## Nonlinear coefficient of a silicon nitride ring from its Kerr-comb threshold

A model ring of length $L$ in silicon nitride is coupled to one bus guide. The data below are made up for this exercise and rounded as readings are. Errors are independent standard deviations; those of $\nu_0$ and $F$ are set to zero.

| Quantity | Value | Error |
|---|---|---|
| Pumped resonance $\nu_0$ | 193.4 THz | – |
| Mode spacing $F$ at $\nu_0$ | 1.000 THz | – |
| Ring length $L$ | 144 µm | 1 µm |
| Full width at half depth $\delta\nu$, low power | 193 MHz | 4 MHz |
| Transmission $T$ on resonance, low power | 0.17 | 0.02 |
| Mode shift $s=\nu_3+\nu_{-3}-2\nu_0$ | 230 MHz | 10 MHz |
| Threshold $P_{\rm th}$ in the bus guide, least value over pump detuning | 4.5 mW | 0.2 mW |

Two observations complete the data. At low power the transmitted field has the same phase on resonance as far from it. At threshold the first sidebands appear in modes $\pm3$, counted from the pumped mode.

**Problem.** Find the group index $n_g$, the loaded, coupling and intrinsic quality factors $Q$, $Q_c$ and $Q_i$, the dispersion $D_2$ and the nonlinear coefficient $\gamma$, with their errors.

### Model and conventions

Fields vary as $e^{-i\omega t}$. The modes belong to one family, with

$$\omega_\mu=\omega_0+D_1\mu+\tfrac12D_2\mu^2,\qquad D_1=2\pi F,$$

so $D_2>0$ means anomalous dispersion. All modes share the energy decay rate $\kappa=\omega_0/Q$, its coupling part $\kappa_c=\omega_0/Q_c$ and the real coefficient $\gamma$. Losses are linear, and backscattering is absent. The pump amplitude $A$ is scaled so that $|A|^2$ is the stored energy, and $|S|^2=P$ is the input power. With $\Delta=\omega_0-\omega_p$, where $\omega_p$ is the pump frequency,

$$\dot A=-\left(\frac{\kappa}{2}+i\Delta\right)A+ig|A|^2A+\sqrt{\kappa_c}\,S,\qquad S_{\rm out}=S-\sqrt{\kappa_c}\,A .$$

The circulating power is $v_g|A|^2/L$, where $v_g=c/n_g=LF$. A single wave gains the Kerr phase $\gamma$ per unit length and power, hence the phase rate $\gamma v_g^2|A|^2/L$. Therefore

$$g=\frac{\gamma v_g^2}{L}=\gamma LF^2 .$$

### Threshold

For weak sidebands $a_{\pm\mu}$, the linear part of the Kerr term gives

$$\dot a_\mu=-\left[\frac{\kappa}{2}+i\left(\Delta+\frac{D_2\mu^2}{2}-2g|A|^2\right)\right]a_\mu+igA^2a_{-\mu}^* .$$

Define

$$X=\frac{2g|A|^2}{\kappa},\quad \theta=\frac{2\Delta}{\kappa},\quad d=\frac{D_2\mu^2}{\kappa},\quad \delta=\theta+d-2X .$$

This equation and the conjugate one for $a_{-\mu}^*$ have the growth rates $(\kappa/2)\left(-1\pm\sqrt{X^2-\delta^2}\right)$. Growth starts at $X^2=1+\delta^2$. The steady pump obeys

$$P=\frac{\kappa^3}{8g\kappa_c}\,X\left[1+(\theta-X)^2\right].$$

The least power lies on the boundary $X^2=1+\delta^2$. Inside the unstable region a stationary point would need $\theta=X$, where the derivative of $X[1+(\theta-X)^2]$ with respect to $X$ is 1, not 0. The power also grows without bound as $X$ or $|\theta|$ does, so a minimum exists.

On the boundary set $y=X+\delta>0$. Then $1/y=X-\delta$, so $X=(y+1/y)/2$ and $\theta-X=y-d$. Hence

$$P_{\rm th}=\frac{\omega_0^2n_g^2LQ_c}{8c^2\gamma Q^3}\,f(d),\qquad f(d)=\min_{y>0}\frac{y+1/y}{2}\left[1+(y-d)^2\right].$$

Both factors in $f$ are at least 1, and both equal 1 only for $y=d=1$. The prefactor alone is thus the threshold when a mode pair satisfies $D_2\mu^2=\kappa$, which requires anomalous dispersion. For other $d$ the threshold is higher by the factor $f(d)$.

### Linear parameters

At low power the pump equation gives

$$\left|\frac{S_{\rm out}}{S}\right|^2=1-\frac{\kappa_c(\kappa-\kappa_c)}{\Delta^2+\kappa^2/4}.$$

The full width is $\kappa=2\pi\delta\nu$, so $Q=\nu_0/\delta\nu$. On resonance $S_{\rm out}/S=1-2\eta$, where $\eta=\kappa_c/\kappa$. The unchanged phase selects the positive sign:

$$\eta=\frac{1-\sqrt T}{2},\qquad Q_c=\frac{Q}{\eta},\qquad Q_i=\frac{Q}{1-\eta}.$$

This gives $\eta=$ 0.294. The mode spacing gives $n_g=c/(LF)$. In the shift $s$ the terms odd in $\mu$ cancel, so $D_2/2\pi=s/9$.

### Sideband number and mismatch

For modes $\pm3$, $d=s/\delta\nu=$ 1.19. The minimum over $y$ obeys

$$(y^2-1)\left[1+(y-d)^2\right]+2y(y^2+1)(y-d)=0 .$$

Its root between 1 and $d$ is $y_*=$ 1.136, which gives $f=$ 1.011.

The same $D_2$ gives $f=$ 1.092 for modes $\pm2$ and $f=$ 1.266 for modes $\pm4$. The minimising $y$ lies between 1 and $d$, and at fixed $y$ the derivative of the minimised expression with respect to $d$ has the sign of $d-y$. Thus $f$ rises as $d$ moves away from 1 on either side, and all remaining pairs have higher thresholds than these neighbours. The model therefore selects modes $\pm3$, in agreement with the observation.

Each curve falls to 1 where its mode pair satisfies $D_2\mu^2=\kappa$ and rises on either side. The curves give the threshold factor $f$ for modes $\pm2$, $\pm3$ and $\pm4$ against $D_2/2\pi$, with the linewidth $\delta\nu$ fixed at 193 MHz. At the dispersion found from the mode shift, 25.6 MHz, the curve for modes $\pm3$ is the lowest.

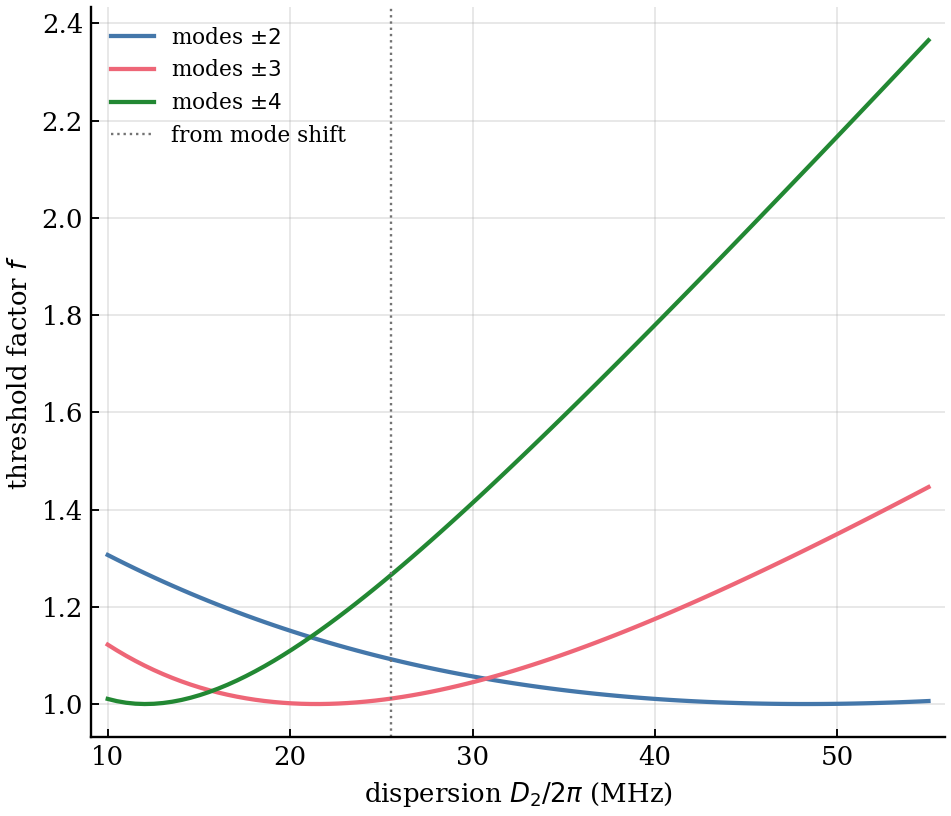

The optimum detuning is $\theta=$ 0.952, below $\sqrt3$. At fixed $\theta$ the derivative of $X[1+(\theta-X)^2]$ is $3X^2-4\theta X+1+\theta^2$, which has no real zero for $\theta^2<3$. The pump state is therefore unique at each power, and raising the power at this detuning reaches the threshold.

### Nonlinear coefficient and its error

Substitution of the linear parameters into the threshold gives

$$\gamma=\frac{\pi^2\,\delta\nu^2\,f(s/\delta\nu)}{P_{\rm th}\,LF^2\,(1-\sqrt T)} .$$

The factor $f$ also depends on the data. At the minimum the derivative with respect to $y$ vanishes, so only the explicit dependence on $d$ contributes:

$$b=\frac{d\ln f}{d\ln d}=\frac{2d(d-y_*)}{1+(d-y_*)^2}.$$

To first order in the errors,

$$\frac{d\gamma}{\gamma}=(2-b)\frac{d\,\delta\nu}{\delta\nu}+b\,\frac{ds}{s}-\frac{dP_{\rm th}}{P_{\rm th}}-\frac{dL}{L}+\frac{\sqrt T}{2(1-\sqrt T)}\frac{dT}{T}.$$

Here $b=$ 0.133. The linewidth enters both $\kappa$ and $d$, so its two effects are added before squaring.

| Source | Contribution to $\sigma_\gamma/\gamma$ (percent) |
|---|---|
| Linewidth | 3.9 |
| Mode shift | 0.58 |
| Threshold power | 4.4 |
| Ring length | 0.69 |
| Transmission | 4.1 |
| Root of the sum of squares | 7.3 |

For the quality factors the same first-order rule gives

$$\frac{dQ_c}{Q_c}=-\frac{d\,\delta\nu}{\delta\nu}+\frac{\sqrt T}{2(1-\sqrt T)}\frac{dT}{T},\qquad
\frac{dQ_i}{Q_i}=-\frac{d\,\delta\nu}{\delta\nu}-\frac{\sqrt T}{2(1+\sqrt T)}\frac{dT}{T}.$$

### Inferred values

| Parameter | Value | Error |
|---|---|---|
| $n_g$ | 2.082 | 0.014 |
| $Q$ (millions) | 1.00 | 0.02 |
| $Q_c$ (millions) | 3.41 | 0.16 |
| $Q_i$ (millions) | 1.42 | 0.04 |
| $D_2/2\pi$ (MHz) | 25.6 | 1.1 |
| $\gamma$ (W⁻¹ m⁻¹) | 0.98 | 0.07 |

The phase observation is needed for a unique answer. The opposite sign of $S_{\rm out}/S$ would exchange $Q_c$ and $Q_i$ and multiply $\gamma$ by $(1-\sqrt T)/(1+\sqrt T)$, giving 0.41 W⁻¹ m⁻¹ from the same transmission and threshold power.